# How does the silicon recess under a thin oxide scale during spacer overetch?

My source-drain silicon lies under $d_i$ = 3 nm of oxide when a spacer overetch of 30 s begins. The halogen–oxygen plasma etches the oxide from above and oxidises the silicon beneath it. I assume that growing oxide consumes $\beta$ = 0.44 times its own thickness of silicon. If the oxide never opens, how deep is the recess after stripping, and how does it scale with the process parameters?

## Answer

### The oxide balance

Take a planar oxide of fixed density that covers the substrate throughout. Silicon leaves the substrate by oxidation alone, and the strip removes no silicon. Measure the recess $R$ downward from the initial silicon–oxide interface.

Conservation of silicon atoms makes $\beta$ the ratio of their number densities in oxide and substrate. With oxide thickness $d$, growth rate $G$ and etch rate $E$,

$$\dot d=G-E,\qquad \dot R=\beta G .$$

Eliminating $G$ and integrating to the final thickness $d_f$ gives

$$\boxed{R=\beta\,(d_f-d_i+d_e)},\qquad d_e=\int_0^t E\,dt' .$$

This holds for any growth law. An oxide of unchanged thickness still leaves a recess $\beta d_e$.

### Dimensional analysis

To find $d_f$, assume a constant $E>0$ and an oxidant supply attenuated over a length $\lambda$, so that $G=G_0e^{-d/\lambda}$. The five quantities $d_i,\lambda,G_0,E,t$ involve two dimensions and form three groups:

$$\tau=\frac{Et}{\lambda},\qquad \delta=\frac{d_i}{\lambda},\qquad g=\frac{G_0}{E}e^{-\delta}.$$

The variable $u=e^{(d-d_i)/\lambda}$ obeys $du/d\tau=g-u$ with $u(0)=1$, so

$$d_f=d_i+\lambda\ln\left[g+(1-g)e^{-\tau}\right].$$

The thickness moves monotonically toward $d_s=\lambda\ln(G_0/E)$, so for $G_0\ge E$ the cover survives at every finite time. The balance gives

$$r\equiv\frac{R}{\beta\lambda}=\ln(1+w),\qquad w=g\,(e^\tau-1).$$

### Time

For $\tau\ll1$ and $g\tau\ll1$, expansion gives

$$r=g\tau+\tfrac12 g(1-g)\tau^2+O(\tau^3).$$

The leading term is independent of $E$. The correction is negative for $g>1$, when the oxide thickens.

For long times, write $r=\tau+\ln g+\ln[1+(1/g-1)e^{-\tau}]$. When $|1/g-1|e^{-\tau}\ll1$,

$$R\simeq\beta(Et+d_s-d_i)+\beta\lambda\,(1/g-1)\,e^{-\tau}.$$

The interface then descends at the rate $\beta E$.

The crossover $w=1$ lies at $t_\times=(\lambda/E)\ln(1+1/g)$. For $g\gg1$ the recess is linear in time until $t_\times\simeq\lambda/(gE)$, logarithmic until about $\lambda/E$, then linear again. For $g\ll1$ it follows $g(e^\tau-1)$ until $t_\times\simeq(d_i-d_s)/E$, the time needed to etch away the excess oxide.

### Initial thickness and oxidant supply

Both enter $r$ through $w\propto G_0e^{-d_i/\lambda}$:

$$r\simeq w-\tfrac12w^2\quad(w\ll1),\qquad r\simeq\ln w+\frac1w\quad(w\gg1).$$

The recess is thus linear in a weak supply and logarithmic in a strong one. Differentiation gives

$$\frac{\partial R}{\partial d_i}=-\beta\,\frac{w}{1+w}.$$

At large $w$, added oxide saves nearly $\beta$ times its thickness in silicon. At small $w$, each added $\lambda$ divides the recess by about $e$. The crossover thickness, where positive, is

$$d_*=\lambda\ln\left[\frac{G_0}{E}(e^\tau-1)\right].$$

### Etch rate

Hold $s=g\tau$ fixed, since it is independent of $E$. For weak etching, $\tau\ll1$, we have $w\simeq s(1+\tau/2)$ and

$$r=\ln(1+s)+\frac{s\,\tau}{2(1+s)}+O(\tau^2).$$

For strong etching, $\gamma=G_0/E<1$, the oxide opens at $\tau_b=\ln[(1-g)/(e^{-\delta}-g)]$, where the premise of coverage ends. The recess at that moment is

$$r_b=\tau_b-\delta=\ln\frac{1-\gamma e^{-\delta}}{1-\gamma}=\gamma(1-e^{-\delta})+\tfrac12\gamma^2(1-e^{-2\delta})+O(\gamma^3).$$

### Attenuation length

For $\lambda\gg d_i,G_0t,Et$, insert $d\simeq d_i+(G_0-E)t$ into $G\simeq G_0(1-d/\lambda)$ and integrate:

$$R\simeq\beta G_0t\left[1-\frac{d_i+(G_0-E)t/2}{\lambda}\right].$$

For $\lambda\to0$ with $G_0\ge E$, we have $w\simeq(G_0/E)e^{(Et-d_i)/\lambda}$, and a threshold forms at $Et=d_i$. Below it $R\simeq\beta\lambda w$ vanishes exponentially. Above it $R\simeq\beta(Et-d_i)+\beta\lambda\ln(G_0/E)$.

### Numbers for your overetch

Assume the model parameters $\lambda$ = 1 nm, $G_0$ = 2 nm/s and $E$ = 0.05 nm/s; the following results belong to this model. Since $G_0>E$, the cover survives, with $d_s$ = 3.69 nm. The groups are $g$ = 1.99, $\tau$ = 1.50 and $w$ = 6.93.

The oxide ends at $d_f$ = 3.57 nm after $d_e$ = 1.50 nm has been etched, so **the recess is 0.911 nm**. The net thickening accounts for 0.251 nm of this, and replacement of etched oxide for 0.660 nm.

The overetch outlasts both $t_\times$ = 8.14 s and $\lambda/E$ = 20 s, and $d_i$ lies below $d_*$ = 4.94 nm. The long-time and large-$w$ forms give:

| Form | Leading term (nm) | With correction (nm) |
|---|---|---|
| Long time | 0.963 | 0.914 |
| Large $w$ | 0.852 | 0.915 |

Both corrected values lie within 1% of the full result. A thicker starting oxide initially saves 0.385 nm of silicon per added nanometre. With oxide etching switched off, oxidation would still leave $\beta\lambda\ln(1+s)$ = 0.609 nm.

How would the recess change with a shorter or longer overetch? The plot shows $R$ against $t$ for $d_i$ = 3 nm, $\beta$ = 0.44, $\lambda$ = 1 nm, $G_0$ = 2 nm/s and $E$ = 0.05 nm/s: the full result bends away from the short-time line on the scale of $t_\times$ and, by your 30 s, runs just below the long-time line of slope $\beta E$ = 0.022 nm/s. Without etching, the recess starts at the same rate but then grows only logarithmically.

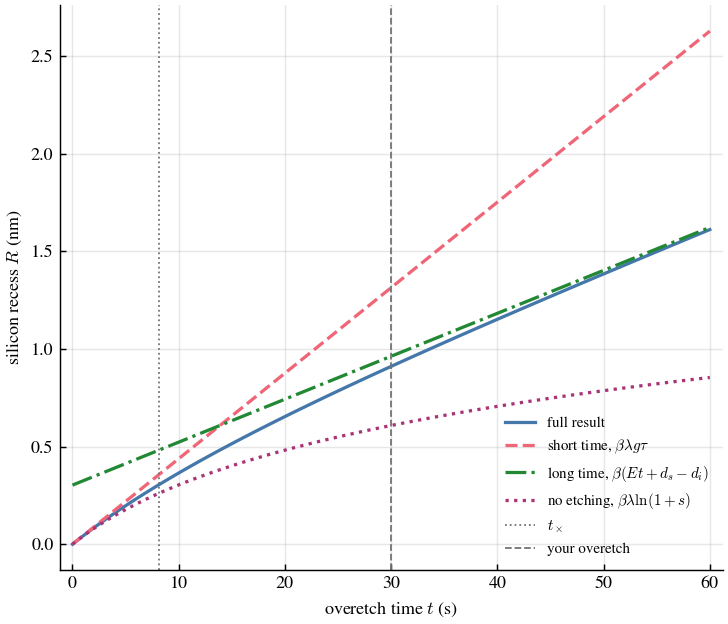

